# The Luther–Emery point, annotated

## Conventions and claims

**At the Hamiltonian.** Set $\hbar=1$ and take an infinite line at zero temperature. The spin sector of a one-dimensional electron gas is

$$H=H_0+\frac{2g}{(2\pi a)^2}\int dx\,\cos\sqrt8\phi,\qquad H_0=\frac{u}{2\pi}\int dx\Big[K(\partial_x\theta)^2+\frac1K(\partial_x\phi)^2\Big],\tag{1}$$

with $[\phi(x),\partial_{x'}\theta(x')]=i\pi\delta(x-x')$ and spin density $s^z=-\partial_x\phi/(\sqrt2\pi)$. Here $u$ is the spin velocity, $a$ a short-distance cutoff and $g$ the backscattering amplitude between opposite spins. Backscattering between equal spins is contained in $K$. Anisotropy makes $K$ and $y=g/(\pi u)$ independent, and the easy-axis regime is taken to mean fixed $0<K<1$ with $|y|\to0$.

**At the symbol $a$.** Each normal mode of $H_0$ enters the fields with a factor $e^{-a|q|/2}$. In the ground state of $H_0$,

$$\langle[\phi(x)-\phi(0)]^2\rangle=K\int_0^\infty\frac{dq}{q}\,e^{-aq}(1-\cos qx)=\frac K2\ln\Big(1+\frac{x^2}{a^2}\Big).$$

Gaussian averaging gives, for $x\gg a$,

$$\langle e^{ib\phi(x)}e^{-ib\phi(0)}\rangle=(a/x)^{b^2K/2},\tag{2}$$

and the same for $\theta$ with $K\to1/K$. The scaling dimension of the cosine in (1) is therefore twice $K$.

**At the order parameters.** The charge sector is taken to be decoupled and gapless, of the form $H_0$ with fields $\phi_\rho,\theta_\rho$ and parameter $K_\rho$. Without Klein factors and the $2k_F$ oscillation, the charge-density-wave and singlet-pair operators are

$$O_{\rm CDW}=\frac{e^{i\sqrt2\phi_\rho}}{\pi a}\cos\sqrt2\phi,\qquad O_{\rm SS}=\frac{e^{-i\sqrt2\theta_\rho}}{\pi a}\cos\sqrt2\phi .$$

Replacing the cosine by a sine gives the $z$ components of the spin-density wave (SDW) and of the triplet pair. By (2), the charge factors contribute $x^{-K_\rho}$ to density-wave correlations and $x^{-1/K_\rho}$ to pair correlations. It remains to find which spin factor tends to a constant.

**At the sign of $g$.** The interaction density in (1) equals $\tfrac g2(|O_{\rm CDW}|^2-|O_{\rm SDW}|^2)$, which fixes the sign convention. The shift $\phi\to\phi+\pi/\sqrt8$ reverses $g$ and exchanges $\cos\sqrt2\phi$ with $\sin\sqrt2\phi$, up to a sign. The spectrum thus depends on $|g|$, and both derivations take $g<0$.

**The claims.**

1. At $K=1/2$ the model describes free spinless fermions with bands $\pm E_k$, where $E_k=\sqrt{u^2k^2+\Delta^2}$ and $\Delta=|g|/(2\pi a)$.
2. For $K<1$ the gap scales as $\Delta\sim(u/a)|y|^{1/(2-2K)}$.
3. For $g<0$, CDW and singlet correlations decay as $x^{-K_\rho}$ and $x^{-1/K_\rho}$. For $g>0$ these powers pass to the $z$ components of the SDW and the triplet.

## Route A: operators and states

**Why $K=1/2$.** The rescaling $\Phi=\sqrt2\phi$, $\Theta=\theta/\sqrt2$ preserves the commutator and turns the cosine into $\cos2\Phi$. With the chiral densities $n_r=-\partial_x(\Phi-r\Theta)/2\pi$, where $r=+1$ for R and $-1$ for L,

$$H_0=\pi u\int dx\Big[K(n_R-n_L)^2+\frac1K\Big(\frac{n_R+n_L}{2}\Big)^2\Big].$$

The coupling $n_Rn_L$ between right and left movers vanishes at $K=1/2$.

**Where $2\pi a$ comes from.** At this point the bosonisation identity, valid for $a\to0$, gives

$$\psi_r=\frac{\eta_r}{\sqrt{2\pi a}}\,e^{-i(r\Phi-\Theta)},\qquad H_0=-iu\int dx\,(\psi_R^\dagger\partial_x\psi_R-\psi_L^\dagger\partial_x\psi_L).$$

The two chiral boson fields are taken to commute, and the Majorana factors $\eta_r$ make the two species anticommute. The stated prefactor yields $\langle\psi_r(x)\psi_r^\dagger(0)\rangle=1/[2\pi(a-irx)]$. Adding the opposite order gives $a/[\pi(x^2+a^2)]$, a peak of unit weight, as the canonical anticommutator requires.

**What becomes of the Klein factors.** The product $\eta_R\eta_L$ has eigenvalues $\pm i$ and commutes with $H$. Fix one eigenvalue and absorb it in the phase of $\psi_L$. Then $\psi_R^\dagger\psi_L=e^{2i\Phi}/(2\pi a)$, and

$$\frac{2g}{(2\pi a)^2}\cos2\Phi=\frac{g}{2\pi a}\,(\psi_R^\dagger\psi_L+\psi_L^\dagger\psi_R).$$

The factor of two is used up by the two exponentials of the cosine, and one factor $1/(2\pi a)$ by the fermion fields.

**The spectrum.** In momentum space each $k$ has the matrix

$$h_k=\begin{pmatrix}uk&g/2\pi a\\ g/2\pi a&-uk\end{pmatrix},\qquad h_k^2=(u^2k^2+\Delta^2)\,\mathbb 1 .$$

It is traceless, so its eigenvalues are $\pm E_k$ with $\Delta=|g|/(2\pi a)$. This is claim 1.

**What "spinless" means.** There is one fermion species, with density $n=n_R+n_L=-\sqrt2\,\partial_x\phi/\pi=2s^z$. Adding a fermion changes $\phi$ across the system by $\pi/\sqrt2$ in magnitude, one period of the cosine. A particle in the upper band is therefore a soliton with $S^z=1/2$, and a hole in the filled lower band is an antisoliton with $S^z=-1/2$. Excitations at fixed $S^z$ start at $2\Delta$.

**What "pinned" means.** Put $m=\Delta/u$. The eigenvectors of $h_k$ rotate through half the angle $\vartheta_k$ defined by $\cot\vartheta_k=k/m$. Second-order perturbation theory gives the static density response

$$\chi_n(q)=2\int\frac{dk}{2\pi}\,\frac{\sin^2[(\vartheta_{k+q}-\vartheta_k)/2]}{E_k+E_{k+q}}\;\xrightarrow{q\to0}\;\frac{q^2}{8\pi u}\int\frac{m^2\,dk}{(k^2+m^2)^{5/2}}=\frac{q^2}{6\pi um^2}.$$

The response of $\phi$ is $\chi_\phi=\pi^2\chi_n/(2q^2)$, so

$$\chi_\phi(q\to0)=\frac{\pi u}{12\Delta^2}.\tag{3}$$

It is finite, whereas $H_0$ alone gives the divergent $\pi K/(uq^2)$.

**Away from $K=1/2$.** The fermions now interact, so use the variational principle. The trial state is the ground state of $H_0+\frac{u\mu^2}{2\pi K}\int\phi^2dx$, with frequencies $\omega_q=u\sqrt{q^2+\mu^2}$. For $\mu a\ll1$ its variance is

$$W=\langle\phi^2\rangle=\frac K2\int_0^\infty\frac{e^{-aq}\,dq}{\sqrt{q^2+\mu^2}}=-\frac K2\ln(c\mu a),\qquad c=\frac{e^\gamma}{2},$$

where $\gamma$ is Euler's constant. Each mode raises $\langle H_0\rangle$ by $(\omega_q-u|q|)^2/(4\omega_q)$, which integrates to $u\mu^2/(8\pi)$ per unit length. With $\langle\cos\sqrt8\phi\rangle=e^{-4W}$, the trial energy density is

$$\varepsilon(\mu)=\frac{u}{2\pi}\Big[\frac{\mu^2}{4}-\frac{|y|}{a^2}(c\mu a)^{2K}\Big].$$

For $K<1$ the negative term dominates at small $\mu$, and the minimum lies at

$$u\mu=\frac ua\,\big(4|y|Kc^{2K}\big)^{1/(2-2K)}.\tag{4}$$

This energy scale has the form of claim 2.

**Which correlations survive.** In the trial state $C(x)=\langle\phi(x)\phi(0)\rangle=\tfrac K2\mathcal K_0(\mu x)$ for $x\gg a$, where $\mathcal K_j$ denotes a modified Bessel function. Gaussian averaging gives

$$\langle\cos\sqrt2\phi(x)\cos\sqrt2\phi(0)\rangle=e^{-2W}\cosh2C,\qquad\langle\sin\sqrt2\phi(x)\sin\sqrt2\phi(0)\rangle=e^{-2W}\sinh2C .$$

The first tends to $(c\mu a)^K$ and the second decays exponentially. Multiplying by the charge factors gives claim 3.

## Route B: summing the Coulomb gas

**From the cosine to charges.** This route uses the partition function and introduces no fermion operator. With imaginary time $\tau$, put $\mathbf r=(x_1,x_2)=(x,u\tau)$ and $w=x_1+ix_2$. The free action is $\int d^2r\,(\nabla\phi)^2/(2\pi K)$, with propagator $P_0(p)=\pi K/p^2$, and (2) holds with $x$ replaced by $r$.

Let the cosine act in a finite area, sent to infinity at the end, and expand in $g$. Each factor $e^{\pm i\sqrt8\phi}$ is a charge $\pm1$, and averaging over the constant mode of $\phi$ removes non-neutral terms. For positive charges at $w_i$ and negative ones at $w'_j$,

$$\frac Z{Z_0}=\sum_{n=0}^\infty\frac{\lambda^{2n}}{(n!)^2}\int\prod_{i=1}^n d^2r_i\,d^2r'_i\;R_n^{4K},\qquad R_n=\frac{\prod_{i<j}|w_i-w_j||w'_i-w'_j|}{\prod_{i,j}|w_i-w'_j|},\tag{5}$$

with separations cut off at $a$. The $n^2$ unlike pairs and $n(n-1)$ like pairs leave a factor $a^{4Kn}$, so the fugacity is

$$\lambda=\frac{|g|\,a^{2K}}{(2\pi a)^2u}=\frac{|y|}{4\pi}\,a^{2K-2}.$$

**Why $K=1/2$, again.** Cauchy's determinant identity states that $R_n=|\det[1/(w_i-w'_j)]|$. At $K=1/2$ the weight is a determinant times its complex conjugate. Define $m=2\pi\lambda$ and the kernel

$$T(\mathbf r-\mathbf r')=\frac1{2\pi}\begin{pmatrix}0&1/(w-w')\\1/(\bar w-\bar w')&0\end{pmatrix}.$$

In the Fredholm expansion of $\det(1+mT)$, terms with unequal numbers of the two indices vanish. A term with $n$ of each has a sign $(-1)^n$ from the block structure and another from the oddness of the kernel. It equals $(m/2\pi)^{2n}R_n^2/(n!)^2$ under the integral, so (5) is $\det(1+mT)$.

**Reading off the gap.** Since $(\partial_1+i\partial_2)w^{-1}=2\pi\delta^2(\mathbf r)$, the kernel $T$ is the inverse of $\mathcal D=\sigma_x\partial_1+\sigma_y\partial_2$, with Pauli matrices $\sigma_{x,y}$. At momentum $\mathbf p=(k,\omega/u)$ the determinant of $1+mT$ is $1+m^2/p^2$. The ground-state energy density therefore changes by

$$-\int\frac{dk\,d\omega}{(2\pi)^2}\ln\frac{\omega^2+u^2k^2+u^2m^2}{\omega^2+u^2k^2}=-\int\frac{dk}{2\pi}\Big(\sqrt{u^2k^2+u^2m^2}-u|k|\Big),$$

with the $k$ integral cut off at order $1/a$. This is the energy of one filled band $-E_k$, with

$$\Delta=um=2\pi u\lambda=\frac{|g|}{2\pi a}.$$

**Why the same $E_k$ describes excitations.** Let $\nu_\pm$ be the densities of the charges, which represent $e^{\pm i\sqrt8\phi}$. Give each species a position-dependent fugacity and differentiate $\ln Z$ twice. The result is a loop of two propagators $(\mathcal D+m)^{-1}=(m-\mathcal D)\,\mathcal K_0(mr)/2\pi$. For $r\ne0$ the connected correlations are

$$\langle\nu_+(\mathbf r)\nu_+(0)\rangle_c=-\Big(\frac{m^2}{2\pi}\Big)^2\mathcal K_0^2(mr),\qquad\langle\nu_+(\mathbf r)\nu_-(0)\rangle_c=\Big(\frac{m^2}{2\pi}\Big)^2\mathcal K_1^2(mr).\tag{6}$$

Now $\mathcal K_0(mr)=\int dk\,\frac{u}{2E_k}e^{ikx-E_k|\tau|}$, and $\mathcal K_1=-\mathcal K_0'$. Both correlations are thus superpositions of $e^{-(E_k+E_{k'})|\tau|}$. The energies of two particles add without an interaction term, and the threshold is $2\Delta$. This completes claim 1.

**Where the exponent comes from.** For general $K$, measure lengths in units of

$$\xi=\lambda^{-1/(2-2K)}=a\,(4\pi/|y|)^{1/(2-2K)}.$$

Term $n$ of (5) acquires the factor $(\lambda\xi^{2-2K})^{2n}=1$, leaving the cutoff $a/\xi$ as the remaining parameter besides $K$. For $K<1$ it tends to zero with $y$.

**Why the cutoff drops out.** A cluster of $N\ge2$ charges with net charge $Q$, shrunk to size $\ell$, contributes as $\ell^{\,2(1-K)N+2KQ^2-2}$. For $Q\ne0$ and $K<1$ the power is positive. A neutral cluster can diverge, but its leading term is independent of the other charges and shifts the vacuum energy. After averaging over orientation, its coupling to them carries a further $\ell^2$, giving the positive power $4(1-K)$ for a pair and higher powers for larger clusters.

By this power counting, correlation lengths are multiples of $\xi$, and a gap has the form

$$\Delta=f(K)\,\frac ua\,|y|^{1/(2-2K)},\qquad f(1/2)=\frac12 .$$

This is claim 2.

**Screening in place of pinning.** Let $S(p)$ be the structure factor of $\nu_+-\nu_-$. Coupling a source to $\phi$ and expanding to second order gives the full propagator $P=P_0-8P_0^2S$. At $K=1/2$, Parseval's theorem shows that the self-correlation term $(\langle\nu_+\rangle+\langle\nu_-\rangle)\delta^2(\mathbf r)$ cancels the contribution of (6) at $p=0$. With the Bessel function $J_0$,

$$S(p)=\frac{m^2}{\pi}\int_0^\infty ds\,s\,[1-J_0(ps/m)]\,[\mathcal K_0^2(s)+\mathcal K_1^2(s)].$$

The moments of $\mathcal K_0^2+\mathcal K_1^2$ with $s^3$ and $s^5$ are $1$ and $8/3$, so

$$S(p)=\frac{p^2}{4\pi}\Big(1-\frac{p^2}{6m^2}+\dots\Big),\qquad P(0)=\frac{\pi}{12m^2}.$$

The $1/p^2$ pole cancels, and $\chi_\phi=P(0)/u$ reproduces (3).

The wavevector $q$, in units of $m=\Delta/u$, takes the static response $\chi_\phi$ between two regimes, plotted here at $K=1/2$ from the fermion bands of Route A. For $q\gg m$ the curve approaches the result $\pi K/(uq^2)$ of $H_0$ alone, while for $q\ll m$ it levels off at the pinned value (3). The point at $q=m$ is the Coulomb-gas result $P(m)/u$, equal to 0.219 $u/\Delta^2$, and shows that the two routes also agree at this finite wavevector.

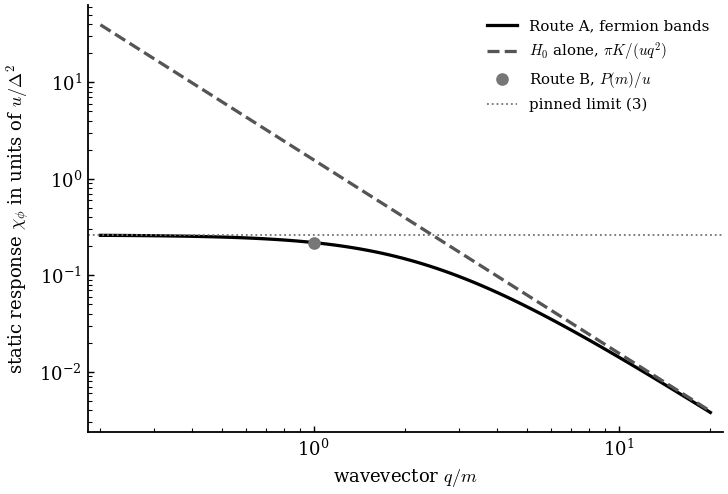

**Half charges.** The operators $e^{\pm i\sqrt2\phi}$ insert test charges $\pm1/2$. Two equal ones are neutralised by one extra charge of the gas, and for $g<0$ all weights are positive. At $K=1/2$, cancellation of the pole removes the logarithmic interaction of the test charges in the second cumulant.

Take as a premise that screening holds for the whole cumulant series, so that each distant test charge costs a finite free energy $F$, the same for both signs. Like and unlike pairs then both have correlations tending to $e^{-2F}$. The cosine correlation is their half sum and tends to $e^{-2F}$, while the sine correlation is their half difference and tends to zero. The charge factors then give claim 3.

## What each route assumes

**Both routes** use (1), zero temperature, a decoupled gapless charge sector, and $|y|\to0$ at fixed $K<1$. The powers in claim 3 refer to $x\gg u/\Delta$. At $K=1/2$, an assumed $|y|$ of 0.02 gives the model a gap of 0.0100 $u/a$ and a length $u/\Delta$ of 100 $a$.

Both also use the normalisation (2). Multiplying $a$ in (2) by a constant at fixed prefactor in (1) multiplies $\Delta$ at $K=1/2$ by that constant, so the formula $|g|/(2\pi a)$ belongs to this cutoff convention.

**Route A** assumes the bosonisation identity, with its Klein factors and the limit $a\to0$ at fixed $\Delta$. This yields the eigenstates at $K=1/2$ and the spin of the soliton. For claims 2 and 3 it assumes that a Gaussian trial state represents the ground state and that $u\mu$ is proportional to the gap. The variational principle bounds the ground-state energy and does not fix that proportionality: at $K=1/2$, (4) gives $u\mu/\Delta=2e^\gamma$, or 3.56.

**Route B** assumes that the series (5) defines the theory and can be summed before the area becomes infinite. Claim 1 then follows from Cauchy's identity. Claim 2 assumes that power counting controls the limit $a/\xi\to0$ and that $f(K)$ is nonzero, which the determinant establishes at $K=1/2$. Claim 3 assumes screening of half charges, which is derived here for the second cumulant at $K=1/2$.